QUESTION

When does the high-voltage switch in an EEPROM column latch start, and how high a VPP can it pass?

The switch has to put VPP = 15 V on a bit line, but the logic supply and the clock swing Vclk are just 5 V. All transistors are n-channel with grounded bodies:

• M1 (pass): drain on VPP, gate on node G, source on node N.
• M2 (diode): gate and drain on N, source on G.
• M3 (column): from VPP to the bit line, gate on G.
• M4 (isolation): from the latch output to G, gate at Vclk.
• A capacitor C couples the clock to N.

For a selected column the latch output sits at Vclk. Is it enough that the clock swing beats two threshold voltages? And which thresholds: those at zero source bias?

ANSWER

The coupled clock step must exceed the sum of two thresholds, each taken at its own raised source voltage: VPP for the pass transistor, and VPP plus one threshold for the diode. The problems below build this up.

Conventions and premises. Voltages are measured from ground. The source of a transistor is its lower-voltage terminal. A transistor conducts when its gate-source voltage exceeds VT(v), where v is its source voltage, and is off otherwise. All four transistors share

VT(v) = a + γ√(φ + v), with a = VT0 − γ√φ,

where VT0, γ and φ are positive, so VT(0) = VT0. The clock switches between 0 and Vclk, and each phase lasts until conduction has stopped. VPP is stiff, the bit line is a capacitive load, and nothing leaks. Constant capacitances Cp (at N) and CG (at G) lead to fixed potentials. No capacitance links G to N or to the bit line.

PROBLEM 1. The clock is low and G is at g ≥ VT0. To what voltage n does M1 charge N from below? What g passes all of VPP?

Solution. Below VPP, charging stops when the gate-source voltage has fallen to the threshold:

n + VT(n) = g.

The left side increases with n, so the root is unique. With x = √(φ + n) it reads x² + γx = g + φ − a, hence

n(g) = [√(γ²/4 + g + φ − a) − γ/2]² − φ.

N reaches VPP if g is at least

gF = VPP + VT(VPP).

M3 has the same gate voltage and threshold law, so the bit line follows the same rule. A gate merely above VPP does not suffice; it must be a full threshold above.

PROBLEM 2. The clock now rises, with g < gF. When does G gain charge?

Solution. Suppose first that M2 stays off. N is then isolated and rises by some ΔV. Its charge is conserved:

(C + Cp) n = C (n + ΔV − Vclk) + Cp (n + ΔV)
⇒ ΔV = Vclk C/(C + Cp).

M1 stays off during the rise. If N is below VPP, N is the source, and g − N is below VT(N) because N has risen above n. If N is above VPP, the source is the VPP terminal, and g < gF keeps M1 off.

M2 has its source at g, so it conducts if n + ΔV − g > VT(g). Inserting g = n + VT(n) gives the condition for a gain:

ΔV > S(n), where S(n) = VT(n) + VT(n + VT(n)).

The second threshold belongs to the diode, whose source sits one threshold higher than N did.

PROBLEM 3. How much does G gain in one cycle?

Solution. M2 conducts until N = g′ + VT(g′), where g′ is the new gate voltage. The charge leaving N arrives at G:

(C + Cp)[n + ΔV − g′ − VT(g′)] = CG (g′ − g).   (A)

Write h = g′ − g and E = ΔV − S(n) > 0. The slope of VT is γ/(2√(φ + v)), which is largest at v = 0, where it equals k = γ/(2√φ). So VT(g′) ≤ VT(g) + kh, and (A) gives

h ≥ (C + Cp) E / [(C + Cp)(1 + k) + CG].   (B)

When the clock falls, N drops by ΔV. M2 turns off, since its gate is tied to N: its gate-source voltage is zero if N is below G, and less than VT(g′) otherwise. G keeps its gain, and M1 can refill N to n(g′) if ΔV > S(n(g′)).

PROBLEM 4. G starts at g0 > VT0, with n0 = n(g0) < VPP and ΔV > S(n0). Show that G reaches gF if and only if ΔV > S(VPP).

Solution. Let VT′ denote the slope of VT. Then

dS/dn = VT′(n) + VT′(n + VT(n)) [1 + VT′(n)] > 0,

so the demand grows as the switch climbs and is hardest at n = VPP.

If ΔV > S(VPP), then E ≥ ΔV − S(VPP) > 0 in every cycle up to gF. By (B) each gain has a fixed positive lower bound, so gF is reached in a finite number of cycles. G has no discharge path, so it stays there or higher.

If ΔV ≤ S(VPP), there is one voltage Vmax ≤ VPP with S(Vmax) = ΔV. Let gmax = Vmax + VT(Vmax). Rewrite (A) as

(C + Cp)[g′ + VT(g′)] + CG g′ = (C + Cp)[n(g) + ΔV] + CG g.

The left side increases with g′ and the right side with g, and g = g′ = gmax satisfies the equation. A gate below gmax therefore stays below it. It rises each cycle and converges to gmax, the one voltage at which the gain vanishes. Since gmax ≤ gF, the gate does not reach gF.

The start-up condition for full transfer is thus

Vclk C/(C + Cp) > VT(VPP) + VT(VPP + VT(VPP)).

Equality marks the voltage limit Vmax, which the output then approaches cycle by cycle.

PROBLEM 5. Solve S(Vmax) = ΔV for Vmax.

Solution. Put x = √(φ + Vmax) and y = √(φ + gmax). The two threshold relations become

y² = x² + a + γx,
ΔV = 2a + γ(x + y).

The second gives y = s − x with s = (ΔV − 2a)/γ. Substituting this in the first cancels x²:

s² − 2sx = a + γx ⇒ x = (s² − a)/(2s + γ).

Therefore

Vmax = [(s² − a)/(2s + γ)]² − φ.

CG has dropped out: it affects the number of cycles, but not the limit.

PROBLEM 6. Apply this to the column latch with VPP = 15 V and Vclk = 5 V. Then repeat with the supply and clock at 4.5 V.

Solution. The assumed model parameters are VT0 = 0.7 V, φ = 0.7 V, γ = 0.4 √V, Cp = 0.2 C and CG = 0.5 C. The results belong to this model switch.

Seed. M4 charges G until g0 + VT(g0) = Vclk, which gives g0 = 3.79 V, and M1 brings N to n0 = 2.69 V. M4 remains off as G rises. After each falling clock edge N is at least Vclk − ΔV > 0, so its junction to the grounded body is not forward biased.

Available step: ΔV = 4.17 V.

Required step:
• pass transistor, source at 15 V: VT = 1.95 V
• diode, source at gF = 16.95 V: VT = 2.05 V
• sum: S(VPP) = 4.00 V

The step exceeds the sum by 0.171 V, so the switch starts and passes the full 15 V. From (B), each cycle up to gF adds at least 0.103 V, so gF is reached within 128 cycles.

Voltage limit: Vmax = 16.7 V.

Smallest clock swing: the condition for 15 V requires Vclk > S(VPP)(C + Cp)/C = 4.80 V. Two zero-bias thresholds would have suggested 2 VT0 (C + Cp)/C = 1.68 V.

At 4.5 V the step is 3.75 V, which is less than S(VPP). The pump still climbs from its seed, but the gate converges to 14.5 V, below VPP, and the bit line to 12.6 V. Lowering the clock swing by 0.50 V has lowered the voltage limit by 4.10 V.

So beating two zero-bias thresholds is not enough. For this latch, the clock must supply the two body-raised thresholds at the top of the climb.

The comparison of available and required steps in Problem 6 is plotted here against the source voltage n of M1, with VT0 = 0.7 V, φ = 0.7 V, γ = 0.4 √V and Cp = 0.2 C held fixed. The required step S(n) rises with n. It meets the step of the 5 V clock only beyond VPP, at 16.7 V, but that of the 4.5 V clock already at 12.6 V, where the climb ends.

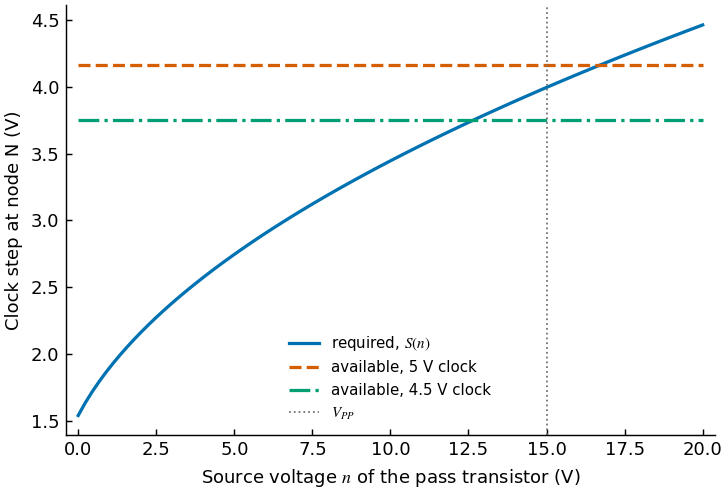

